# Steady bow of a sawing wire: force per length against total force

A wire saw presses a silicon ingot of diameter 300 mm against a wire of diameter 0.14 mm held at a tension of 25 N. The task is to find how far the middle of the wire is pushed out of the straight line between its two guide rollers.

## Model and conventions

- The coordinate $x$ runs along the straight line between the rollers, with $x=0$ in the middle of the cut. The cut covers $-L/2<x<L/2$. A free span of length $a$ follows on each side, so the wire is supported at $x=\pm(L/2+a)$. These support points are treated as fixed.
- The deflection $w(x)$ is positive in the direction in which the ingot pushes the wire. The bow $w_0=w(0)$ is measured from the line between the supports.
- The tension $T$ is the same all along the wire. Friction along the wire, its weight, its inertia and its bending stiffness are left out.
- The load $q$ is a force per length of wire, in N/m. The total force on one wire is $F=qL$, in N.
- The slope is small, $|w'|\ll 1$, so terms of second order in the slope are dropped.
- The chord $L$ is held constant at the ingot diameter, and the steady state for that chord is calculated.

The load follows from Preston's law: the removal speed equals a coefficient $k_P$ times the contact pressure times the wire speed $V$. The pressure is taken as uniform over a contact width equal to the wire diameter $d$, so it is $q/d$. In the steady state the bottom of the cut advances into the ingot at the feed speed $v$. Hence

$$v=k_P\,\frac{q}{d}\,V=K\,q\,V,\qquad K=\frac{k_P}{d},\qquad q=\frac{v}{KV}.$$

The cutting coefficient $K$ therefore has the unit m/N.

| Quantity | Value | Status |
|---|---|---|
| Chord $L$ | 300 mm | given |
| Wire diameter $d$ | 0.14 mm | given |
| Tension $T$ | 25 N | given |
| Free span $a$ | 100 mm | assumed |
| Feed speed $v$ | 0.006 mm/s | assumed |
| Wire speed $V$ | 10 m/s | assumed |
| Preston coefficient $k_P$ | 2 × 10⁻¹¹ 1/Pa | assumed |

The numerical bows below belong to this model, since they rest on the assumed parameters.

## A wrong attempt

**This attempt is wrong. Its answer must not be used.** Its quantities carry a tilde.

**Line 1.** The cutting coefficient is $K=k_P/d$, or 1.43 × 10⁻⁷ m/N. Preston's law gives $q=v/(KV)$, or 4.20 N/m.

**Line 2.** The total force on the wire is $F=qL$, or 1.26 N.

**Line 3.** The load bends the wire according to

$$T\,\tilde w''=-F .$$

**Line 4.** Two integrations, with straight free spans at both ends, give

$$\tilde w_0=\frac{FL^2}{8T}+\frac{FLa}{2T}.$$

**Line 5.** With all inputs in SI units the right-hand side has the numerical value 0.00132. Read as metres, this is a bow of 1.32 mm.

## The symptom

The unit gives the error away. In Line 4, $F/T$ is a pure number and $L^2$ is an area, so the right-hand side is an area. The calculator returned 0.00132 m², and Line 5 renamed it a length.

A change of length unit makes this visible without any theory. With $L$ and $a$ in millimetres and the forces still in newtons, the same formula returns the number 1323. Read as millimetres, that bow is longer than the whole distance between the supports, which is 500 mm. A formula for a length must give the same length in both unit systems, and this one does not.

A force balance gives a second symptom. Each free span pulls back on the loaded part with a transverse force equal to $T$ times its slope. The two together must carry $F$. The slope in the wrong attempt is $FL/(2T)$, so its two spans carry $FL$. In SI numbers, read as newtons, that is 0.378 N, against an applied force of 1.26 N.

## The faulty line

Lines 1 and 2 are correct. **Line 3 is the faulty line.** Its left-hand side is a tension times a curvature, with the unit N/m. Its right-hand side is a force, with the unit N. The total force has been used in place of the force per length.

The balance of a short element shows what belongs there. An element of length $dx$ receives the load $q\,dx$, a part of the total force. Line 3 instead assigns the number $F$ to every metre of wire, and the integration over the cut then counts the length $L$ a second time.

## The mended derivation

**Step 1: balance of an element.** The transverse components of the tension at the two ends of the element, together with the load, add up to zero:

$$T\,w'(x+dx)-T\,w'(x)+q\,dx=0 .$$

Division by $dx$ gives, inside the cut,

$$T\,w''=-q .$$

In the free spans there is no load, so $w''=0$ and the wire is straight.

**Step 2: slope.** By symmetry $w'(0)=0$. Integration from the middle gives

$$w'(x)=-\frac{qx}{T},\qquad |w'(L/2)|=\frac{qL}{2T}\equiv s .$$

No point force acts at the edge of the cut, so the slope is continuous there, and $s$ is also the slope of the free span. The two spans carry $2Ts=qL=F$, as the force balance demands.

**Step 3: deflection at the edge of the cut.** The free span falls to zero over the length $a$ with slope $s$:

$$w(L/2)=sa=\frac{qLa}{2T}.$$

**Step 4: deflection inside the cut.** Integration of the slope from $x$ to $L/2$ adds a parabola:

$$w(x)=\frac{qLa}{2T}+\frac{q}{2T}\left(\frac{L^2}{4}-x^2\right).$$

**Step 5: bow.** At $x=0$,

$$\boxed{\,w_0=\frac{qL^2}{8T}+\frac{qLa}{2T}=\frac{qL\,(L+4a)}{8T}\,}$$

With Preston's law inserted,

$$w_0=\frac{v\,L\,(L+4a)}{8KVT}.$$

The total force may be used, provided that $q=F/L$ is put in:

$$w_0=\frac{F\,(L+4a)}{8T}.$$

This form has one power of $L$ less than the form with $q$. The wrong attempt changed $q$ into $F$ and kept the power.

## Numbers for the ingot

The load of 4.20 N/m gives two contributions:

- curvature inside the cut, $qL^2/(8T)$: 1.89 mm;
- tilt of the free spans, $qLa/(2T)$: 2.52 mm.

The bow is their sum, **4.41 mm**. The free spans contribute 57.1 percent of it. The first contribution is the height of the arc within the silicon. The second is a displacement of the whole arc relative to the rollers.

## Checking the small slope

The slope at the edge of the cut is $s=$ 0.0252. The same model can be solved without the small-slope step, which gives the size of the terms dropped.

Let $\theta$ be the angle of the wire, with $w'=\tan\theta$, and let $\ell$ be the arc length. The load acts normal to the wire. A cut front that advances at $v$ without changing shape has the normal removal speed $v\cos\theta$, so Preston's law gives the normal load $q\cos\theta$ per arc length, where $q=v/(KV)$ as before. The normal balance is

$$T\,\frac{d\theta}{d\ell}=-q\cos\theta .$$

Since $dx=\cos\theta\,d\ell$, this becomes $d\theta/dx=-q/T$, and therefore $\theta=-qx/T$. The angle at the edge has the magnitude $s=qL/(2T)$. Integrating $\tan(qx/T)$ over half the cut and adding the straight span gives, for $s<\pi/2$,

$$w_{0,\text{full}}=\frac{T}{q}\ln\frac{1}{\cos s}+a\tan s .$$

For $s\to0$ this reduces to $s(L/4+a)$, which is the boxed result. With the numbers above, the full expression exceeds the small-slope bow by 0.017 percent.

## Size of the error

The wrong formula is the right one multiplied by $L$. When its SI number is read as metres,

$$\frac{\tilde w_0}{w_0}=\frac{L}{1\ \text{m}} .$$

For this ingot the ratio is 0.300. The attempt reports 1.32 mm where the model gives 4.41 mm, so it is 70 percent too low. Tension, feed speed, wire speed and Preston coefficient cancel from the ratio, so adjusting them does not remove the error.

The ratio depends on the chord, so the slip also distorts the trend. With the distance between the supports fixed at $S=L+2a$, the free span is $a=(S-L)/2$ and the bow becomes

$$w_0=\frac{qL\,(2S-L)}{8T}.$$

The correct bow is compared here with the wrong SI reading as the chord varies, with $q$ held at 4.20 N/m, $T$ at 25 N and $S$ at 500 mm. Both curves start from zero, but the correct bow rises steeply at first and then levels off, while the wrong reading starts flat and stays below it.

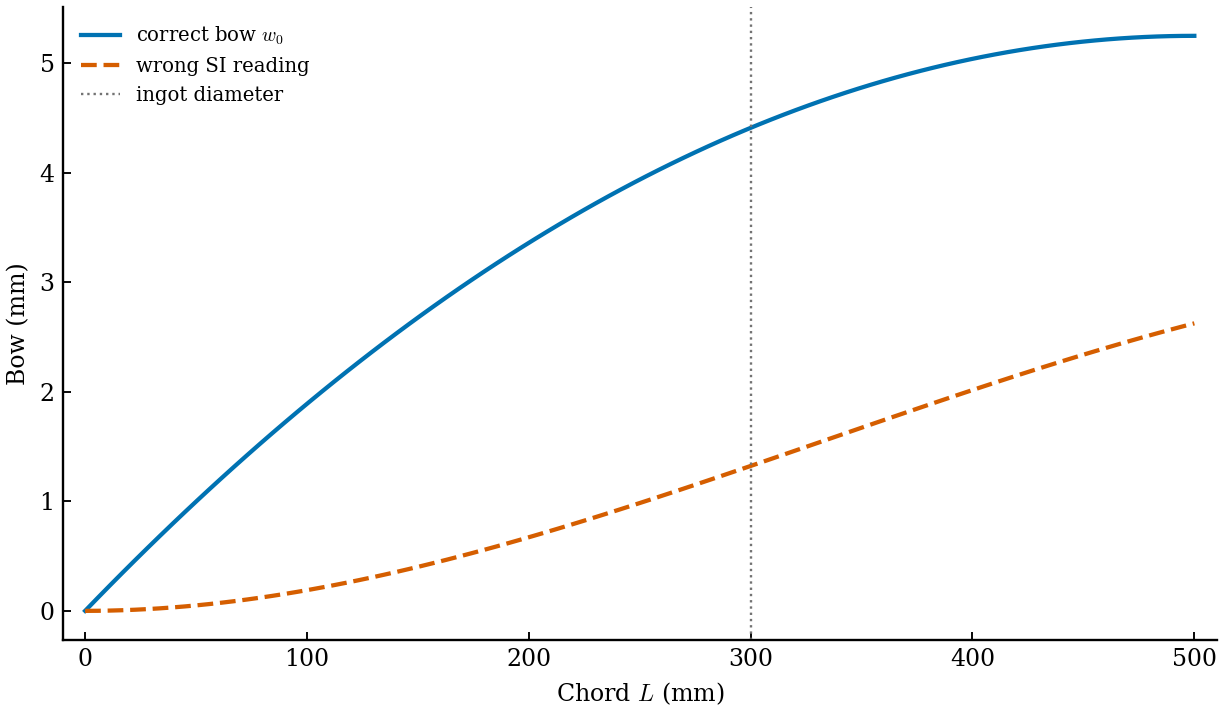

The table compares separate steady cuts with constant chord, at the same $q$ and $S$.

| Chord (mm) | Correct bow (mm) | Wrong SI reading (mm) |
|---|---|---|
| 100 | 1.89 | 0.189 |
| 200 | 3.36 | 0.672 |
| 300 | 4.41 | 1.32 |

## What the slip does to a feed setting

Suppose the bow may reach 5 mm, a limit assumed for this example. Solving the correct result for the feed speed gives

$$v_{\max}=\frac{8KVT\,w_{0,\max}}{L\,(L+4a)},$$

or 0.00680 mm/s. The wrong formula, read in SI numbers, would permit 0.0227 mm/s. At that feed the correct small-slope formula gives a bow of 16.7 mm, which is 3.33 times the limit.

## Practice: a force reading for the whole wire web

**Problem.** A force sensor reads 1500 N for a web of 1000 equal wires, all cutting the chord of 300 mm. Tension and free spans are as above. Find the load per length and the bow.

**Solution.** The reading must be divided twice: by the number of wires $n$, to get the force on one wire, and by the chord, to get the force per length:

$$F=\frac{F_{\text{web}}}{n},\qquad q=\frac{F_{\text{web}}}{nL}.$$

The force on one wire is 1.50 N and the load is 5 N/m. The boxed result then gives a bow of 5.25 mm. The unit check is short: $q/T$ has the unit 1/m, $L(L+4a)$ has the unit m², and their product is a length.